# What moves the truncation error of a face-heated substrate?

## Question and model

A resistor covers one face of an alumina substrate, and I describe its temperature after a power step by the $N$ slowest thermal modes of the substrate. How does the truncation error respond when I change one thing: the number of modes, the thickness, the conductivity, the heat capacity, the reading time, the duration of the heating, the treatment of the discarded modes or the cooling of the back face? For each change I first reason out a sign and a size, and then calculate.

I represent the substrate by a model ceramic plate of thickness $L$ and area $A$, with constant conductivity $k$, constant heat capacity per volume $c$ and diffusivity $a=k/c$. The resistor has no heat capacity and no contact resistance, and from $t=0$ it sends a power $P$ uniformly into the face $x=0$. The edges are insulated, and the back face is held at the initial temperature. The temperature rise $\theta(x,t)$ then obeys

$$c\,\partial_t\theta=k\,\partial_x^2\theta,\qquad -k\,\partial_x\theta(0,t)=\frac PA,\qquad \theta(L,t)=0,\qquad \theta(x,0)=0 .$$

These premises are the range of validity of what follows, except where a change replaces one of them. The step response is $Z(t)=\theta(0,t)/P$. I count an error as the full solution minus the reduced one, so a positive error means that the reduced model is too cold.

## The result I reason from

### Modal resistances

With $\xi=x/L$ and $R=L/(kA)$, the steady profile is $PR(1-\xi)$. The difference between $\theta$ and this profile has zero slope at $\xi=0$ and vanishes at $\xi=1$. I therefore expand it in the modes $\cos\mu_n\xi$ with $\mu_n=(n-\tfrac12)\pi$ and $n=1,2,\dots$, each of which decays with the time constant $\tau_n=L^2/(a\mu_n^2)$. The initial condition fixes the amplitudes through

$$2\int_0^1(1-\xi)\cos\mu_n\xi\,d\xi=\frac{2}{\mu_n^2}.$$

Every mode equals 1 at the heated face, so

$$Z(t)=\sum_{n=1}^\infty R_n\left(1-e^{-t/\tau_n}\right),\qquad R_n=\frac{8R}{\pi^2(2n-1)^2},\qquad \tau_n=\frac{4L^2}{\pi^2a(2n-1)^2}. \tag{1}$$

The $R_n$ add up to $R$, because the reciprocal squares of the odd numbers add up to $\pi^2/8$.

### The discarded sum

Let $Z_N$ be the first $N$ terms of (1). Its error is

$$E_N(t)=Z-Z_N=\sum_{n>N}R_n\left(1-e^{-t/\tau_n}\right). \tag{2}$$

Each term is positive for $t>0$, grows with $t$ and tends to $R_n$. The slowest discarded mode has the time constant $\tau_{N+1}$, and hence

$$D_N\left(1-e^{-t/\tau_{N+1}}\right)\le E_N(t)\le D_N,\qquad D_N=\sum_{n>N}R_n=\frac{2R}{\pi^2}\,\psi'\!\left(N+\tfrac12\right), \tag{3}$$

where $\psi'(z)=\sum_{m\ge0}(m+z)^{-2}$ is the trigamma function. I call $D_N$ the ceiling: the error never exceeds it and approaches it at long times.

To find its size I put $y=n-\tfrac12$, so that $R_n=2R/(\pi^2y^2)$, and write

$$\frac1{y^2}=\left[\frac1{y-\frac12}-\frac1{y+\frac12}\right]-\frac1{4y^2\left(y^2-\frac14\right)} .$$

Summed over $n>N$, the bracket telescopes to $1/N$. The subtracted term is positive and smaller than

$$\frac{y^2+\frac1{12}}{4\left(y^2-\frac14\right)^3}=\frac1{12}\left[\frac1{\left(y-\frac12\right)^3}-\frac1{\left(y+\frac12\right)^3}\right],$$

which telescopes to $1/(12N^3)$. For every $N\ge1$ this gives

$$\frac{2R}{\pi^2N}\left(1-\frac1{12N^2}\right)<D_N<\frac{2R}{\pi^2N}. \tag{4}$$

Thus $2R/(\pi^2N)$ is both the large-$N$ form of the ceiling and an upper bound on the error at any time.

### The error relative to the signal

I also want the relative error $\varepsilon=E_N/Z$, for which I need $Z$ at early times. With the Laplace variable $s$ and $q=\sqrt{s/a}$, the heat equation gives the transform of $Z$ as $\tanh(qL)/(kAqs)$. Expanding the hyperbolic tangent in powers of $e^{-2qL}$ and inverting term by term, I get

$$Z(t)=\frac2A\sqrt{\frac{t}{\pi kc}}\left[1+2\sqrt\pi\sum_{m=1}^\infty(-1)^m\,\mathrm{ierfc}\,\frac{mL}{\sqrt{at}}\right], \tag{5}$$

with $\mathrm{ierfc}\,z=e^{-z^2}/\sqrt\pi-z\,\mathrm{erfc}\,z$. The series alternates with decreasing terms, so the bracket differs from 1 by less than $2e^{-L^2/(at)}$. In the window $\tau_{N+1}\ll t\ll L^2/a$ the error has reached its ceiling while $Z$ still grows as $\sqrt t$. There (3), (4) and (5) combine to

$$\varepsilon\approx\frac{L}{\pi^{3/2}N\sqrt{at}}. \tag{6}$$

The three relative corrections dropped in (6) are bounded by $1/(12N^2)$, $e^{-t/\tau_{N+1}}$ and $2e^{-L^2/(at)}$.

## Baseline

For the model ceramic I assume $k$ = 25 W/(m K) and $c$ = 3 J/(cm³ K), so all numbers below belong to the model. I take $L$ = 0.6 mm, $A$ = 100 mm² and $P$ = 100 W, keep $N$ = 4 modes and read the temperature at $t_0$ = 2 ms.

Then $R$ = 0.240 K/W, and the steady rise is 24 K. The slowest mode has $\tau_1$ = 17.5 ms, and the first discarded one has $\tau_{N+1}$ = 0.216 ms. The ceiling corresponds to $PD_N$ = 1.210 K, just below the bound of 1.216 K from (4).

At $t_0$ the full rise is 5.83 K and the error is 1.21 K, which makes $\varepsilon$ = 20.8 %. The estimate (6) gives 20.9 %. Its three corrections are bounded by 0.0052, 9.6 × 10⁻⁵ and 8.3 × 10⁻¹⁰, so the reading lies inside the window.

From here on I write $u_n=t_0/\tau_n$ for the baseline values and $u=u_{N+1}$ = 9.25 for the smallest of them among the discarded modes. Since (2) is a sum of positive terms, bounds on the factor by which a change multiplies each term also bound the factor on $E_N$. Each change starts from the baseline, and the calculated values come from the sums (1) to (3) or their counterparts for the changed condition.

## Change 1: twice as many modes

**Reasoning.** The plate and its response $Z$ stay as they are, and I remove positive terms from (2), so the error falls at every $t>0$. By (4) the ceiling should halve, with a factor between $\tfrac12[1-1/(48N^2)]$ = 0.4993 and $\tfrac12/[1-1/(12N^2)]$ = 0.5026. The first discarded mode becomes faster, so $t_0$ stays inside the window and $\varepsilon$ should halve as well.

**Calculation.** With 8 modes the ceiling is 0.607 K, a factor 0.5019 of the baseline, and $\varepsilon$ = 10.4 %. By (4), a ceiling below a fraction $\eta$ of $R$ is guaranteed once $N\ge2/(\pi^2\eta)$. For $\eta$ = 0.01 this calls for 21 modes.

## Change 2: twice the thickness

**Reasoning.** Every $R_n$ doubles, so the ceiling doubles while $D_N/R$ stays fixed. The leading term of (5) does not contain $L$, so the signal at $t_0$ should stay put. I therefore expect twice the error on the same signal.

Every $\tau_n$ also grows fourfold, which leaves the discarded modes less time to saturate. Each term of (2) is multiplied by

$$\frac{2\left(1-e^{-u_n/4}\right)}{1-e^{-u_n}} .$$

This is below 2 and above $2(1-e^{-u/4})$ = 1.80, so the error at $t_0$ should fall somewhat short of doubling.

**Calculation.** The ceiling becomes 2.42 K. The rise at $t_0$ is 5.83 K, and the error is 2.36 K, a factor 1.95 of the baseline. The relative error is 40.5 %. The added material thus nearly doubles the error of the reduced model at a time when it has not yet changed the full response in the figures shown.

## Change 3: twice the conductivity

**Reasoning.** At fixed $c$, every $R_n$ and every $\tau_n$ halves. The smaller resistances lower the error, and the faster saturation raises it. The net factor on each term is

$$\frac{1-e^{-2u_n}}{2\left(1-e^{-u_n}\right)}=\frac{1+e^{-u_n}}2 ,$$

which lies between $\tfrac12$ and 1, so the resistances win. At $t_0$ the factor on the error should lie between $\tfrac12$ and 0.50005. The signal in (5) falls too, as $k^{-1/2}$, so I predict that $\varepsilon$ is multiplied by $1/\sqrt2$.

**Calculation.** The ceiling is 0.605 K, and the error at $t_0$ is multiplied by 0.50001. The rise drops to 4.12 K, and $\varepsilon$ = 14.7 %, a factor 0.707 of the baseline.

## Change 4: twice the heat capacity

**Reasoning.** The $R_n$ do not contain $c$, so the ceiling does not move. The time constants double, and each term of (2) is multiplied by

$$\frac{1-e^{-u_n/2}}{1-e^{-u_n}}=\frac1{1+e^{-u_n/2}} .$$

The error at $t_0$ should therefore fall, with a factor between 0.9903 and 1. The signal falls much further, by $1/\sqrt2$ according to (5). I predict opposite signs for the two measures: a slightly smaller error in kelvin and a relative error larger by about $\sqrt2$.

**Calculation.** The error at $t_0$ is multiplied by 0.9979, and the rise drops to 4.12 K. The relative error grows to 29.3 %, a factor 1.41.

## Change 5: an earlier reading

**Reasoning.** I move the reading to $t_1$ = 0.02 ms, which is shorter than $\tau_{N+1}$. Since $E_N$ grows with time, the error in kelvin must fall. Formula (6) would give $\varepsilon$ = 209 %, but $Z_N>0$ requires $\varepsilon<1$. I have left the window and need a different estimate.

By (1), every mode starts with the same slope, $R_n/\tau_n=2/(cAL)$. Applying $v-v^2/2\le1-e^{-v}\le v$ with $v=t/\tau_n$ to the kept modes gives

$$\frac{2Nt}{cAL}\left(1-\frac{t}{2\tau_N}\right)\le Z_N(t)\le\frac{2Nt}{cAL}.$$

The reduced model starts linearly in $t$, whereas the full response starts as $\sqrt t$. Dividing by the leading term of (5), I find

$$1-b\le\varepsilon\le1-b\left(1-\frac t{2\tau_N}\right),\qquad b=\frac{N\sqrt{\pi at}}L .$$

For any fixed $N$ the relative error therefore tends to 1 as $t\to0$. At $t_1$ I predict a value between 84.7 % and 85.2 %.

**Calculation.** The full rise at $t_1$ is 0.583 K, of which the reduced model misses 0.495 K. The error in kelvin has fallen, and $\varepsilon$ has risen to 84.9 %.

Moving the reading out of the window is one case of varying $t$, so I plot $\varepsilon=E_N/Z$ against the reading time for the baseline plate, with 4 and with 8 modes. For $N$ = 4 the estimate (6) follows the full sums between $\tau_{N+1}$ and $L^2/a$, but at earlier times $\varepsilon$ bends toward 1, and at later times it levels off at $D_N/R$ = 5.04 %. Doubling $N$ halves the relative error inside the window and after it, but gains little at the earliest readings.

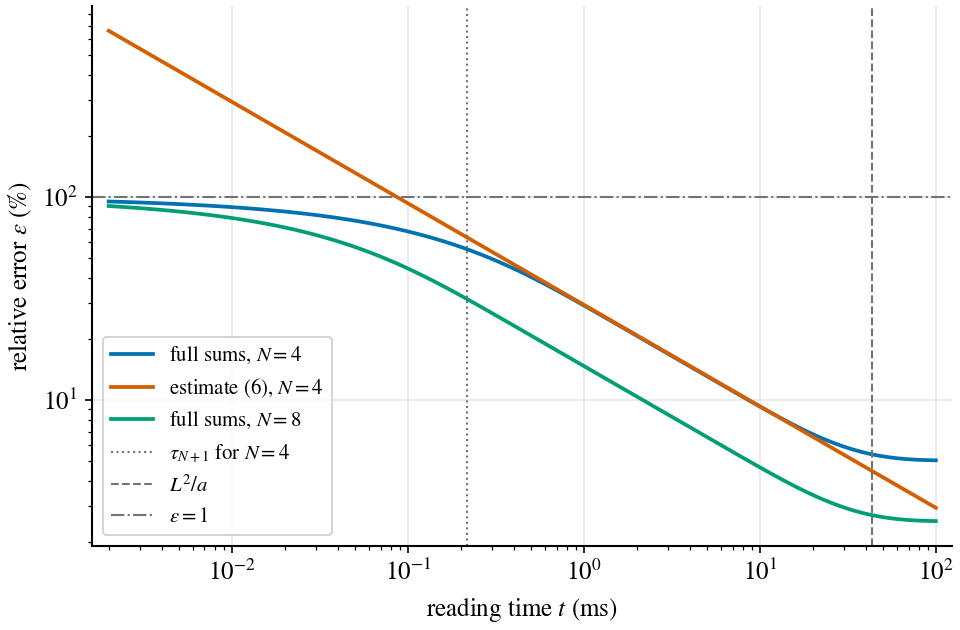

## Change 6: the power is switched off before the reading

**Reasoning.** The problem is linear, so the error for any power history is the convolution of that history with $dE_N/dt$. This kernel is positive and has the integral $D_N$. Any power that stays between 0 and $P$ therefore leaves an error between 0 and $PD_N$.

I now end the heating at $t_0/2$. The error grows until that moment, and afterwards each discarded mode decays with its own time constant. At $t_0$ there remains

$$P\left[E_N(t_0)-E_N(t_0/2)\right]=P\sum_{n>N}R_n\left(e^{-u_n/2}-e^{-u_n}\right).$$

This is positive and below $PD_Ne^{-u/2}$ = 11.8 mK. The first discarded mode supplies the lower bound of 2.33 mK, which I take as my estimate because the later ones have smaller weights and decay faster. By (5) the signal keeps a fraction $1-1/\sqrt2$ of its baseline value, so $\varepsilon$ should drop steeply.

**Calculation.** The error peaks at 1.21 K at switch-off and has fallen to 2.50 mK at $t_0$. The remaining rise is 1.71 K, and the ratio of error to rise is 0.146 %.

## Change 7: the discarded sum is put back as a resistor

**Reasoning.** I add $D_N$ to the reduced model as a series resistance with no heat capacity, so that its step response is $Z_N+D_N$ for $t>0$. The discarded modes now respond at once instead of with a delay, and the error becomes

$$E_N(t)-D_N=-\sum_{n>N}R_n\,e^{-t/\tau_n}.$$

The sign reverses: the reduced model is too hot. The largest magnitude is still $D_N$, but it is now approached as $t\to0$, and the steady error vanishes. At $t_0$ the magnitude in kelvin should lie between $PR_{N+1}e^{-u}$ = 0.0230 mK and $PD_Ne^{-u}$ = 0.116 mK. I again take the first discarded mode as my estimate.

The added resistor reduces the magnitude of the error once $E_N>D_N/2$. Since $E_N$ grows monotonically, there is a single crossover time, and by (3) it is no later than $\tau_{N+1}\ln2$ = 0.150 ms.

**Calculation.** The error at $t_0$ is −0.0232 mK, and the crossover is at 0.0330 ms. The added resistor thus improves the reading at $t_0$ more than doubling $N$ does. It would worsen the reading at $t_1$, which precedes the crossover.

## Change 8: a cooled back face in place of an isothermal one

**Reasoning.** I replace the condition at $x=L$ by $-k\,\partial_x\theta=h\theta$, with an assumed heat transfer coefficient $h$ = 1 W/(cm² K). The Biot number is $\mathrm{Bi}=hL/k$ = 0.240, and the steady resistance rises to $R(1+1/\mathrm{Bi})$, a factor 5.17. Inserting this total into (4) would raise the ceiling by the same factor. But (4) was derived for the isothermal face, so I return to the modes.

They are now $\cos\lambda_n\xi$ with $\lambda_n\tan\lambda_n=\mathrm{Bi}$. There is one root in each interval $(n-1)\pi<\lambda_n<\mu_n$, and its time constant is $L^2/(a\lambda_n^2)$. The steady profile is $PR(1-\xi+1/\mathrm{Bi})$, and its overlap integral with a mode is $PR/\lambda_n^2$. Dividing by the norm $\tfrac12(1+\sin\lambda_n\cos\lambda_n/\lambda_n)$ gives the modal resistances

$$R_n^h=\frac{2R}{\lambda_n^2+\lambda_n\sin\lambda_n\cos\lambda_n}. \tag{7}$$

I write $\lambda_n=\mu_n-\delta_n$ with $0<\delta_n<\pi/2$. Then $\sin\lambda_n\cos\lambda_n=\tfrac12\sin2\delta_n$, which lies between 0 and $\delta_n$. The denominator of (7) lies between $\lambda_n^2$ and $\lambda_n\mu_n$, and hence between $(n-1)^2\pi^2$ and $\mu_n^2$. All weights are positive, so their discarded sum $D_N^h$ is again the ceiling, and for any finite $h>0$

$$D_N<D_N^h<\frac{2R}{\pi^2}\,\psi'(N). \tag{8}$$

I predict a larger ceiling, but by a factor below $\psi'(N)/\psi'(N+\tfrac12)$ = 1.141. For the discarded modes $\tan[\lambda_n-(n-1)\pi]=\mathrm{Bi}/\lambda_n$ is below $\mathrm{Bi}/(N\pi)$ = 0.0191. Their roots therefore sit near $(n-1)\pi$, and I expect the upper end of (8).

By the comparison principle for the heat equation, the response lies between those for an isothermal and an insulated back face. The latter is (5) with all signs positive, so both have the same leading term. The signal at $t_0$ should stay put, and $\varepsilon$ should follow the ceiling.

**Calculation.** The kept roots are 0.4711, 3.216, 6.321 and 9.450. Subtracting their resistances (7) from $R(1+1/\mathrm{Bi})$ leaves a ceiling of 1.38 K, a factor 1.139 of the baseline. The rise at $t_0$ is 5.83 K, and $\varepsilon$ = 23.6 %.

The first mode now carries 93.8 % of the steady resistance. Measured against the steady rise, the ceiling falls from 5.04 % to 1.11 %, although it has grown in kelvin.

## Answer

The table gives the largest magnitude of the error over all times, the relative error at the reading, and the factor on that relative error against the baseline. The predictions for Changes 1 to 4 come from (6), that for Change 5 from $1-b$, those for Changes 6 and 7 from the first discarded mode, and that for Change 8 from the upper end of (8).

| Change | Largest error (K) | $\varepsilon$ (%) | Predicted factor | Calculated factor |
|---|---|---|---|---|
| Baseline | 1.21 | 20.8 | 1 | 1 |
| 1. Modes doubled | 0.607 | 10.4 | $1/2$ | 0.502 |
| 2. Thickness doubled | 2.42 | 40.5 | 2 | 1.95 |
| 3. Conductivity doubled | 0.605 | 14.7 | $1/\sqrt2$ | 0.707 |
| 4. Heat capacity doubled | 1.21 | 29.3 | $\sqrt2$ | 1.41 |
| 5. Reading at $t_1$ | 1.21 | 84.9 | 4.08 | 4.09 |
| 6. Power off at $t_0/2$ | 1.21 | 0.146 | 0.00657 | 0.00705 |
| 7. Series resistor added | 1.21 | −3.98 × 10⁻⁴ | −1.90 × 10⁻⁵ | −1.92 × 10⁻⁵ |
| 8. Cooled back face | 1.38 | 23.6 | 1.14 | 1.14 |

The largest step-response error follows $2L/(\pi^2kAN)$ within the limits (4). It is independent of the heat capacity, and the cooling of the back face moves it within the limits (8). The relative error inside the window follows $L/(N\sqrt{at})$, so to hold it fixed I must raise $N$ in proportion to the thickness divided by the diffusion length $\sqrt{at}$ at the reading time.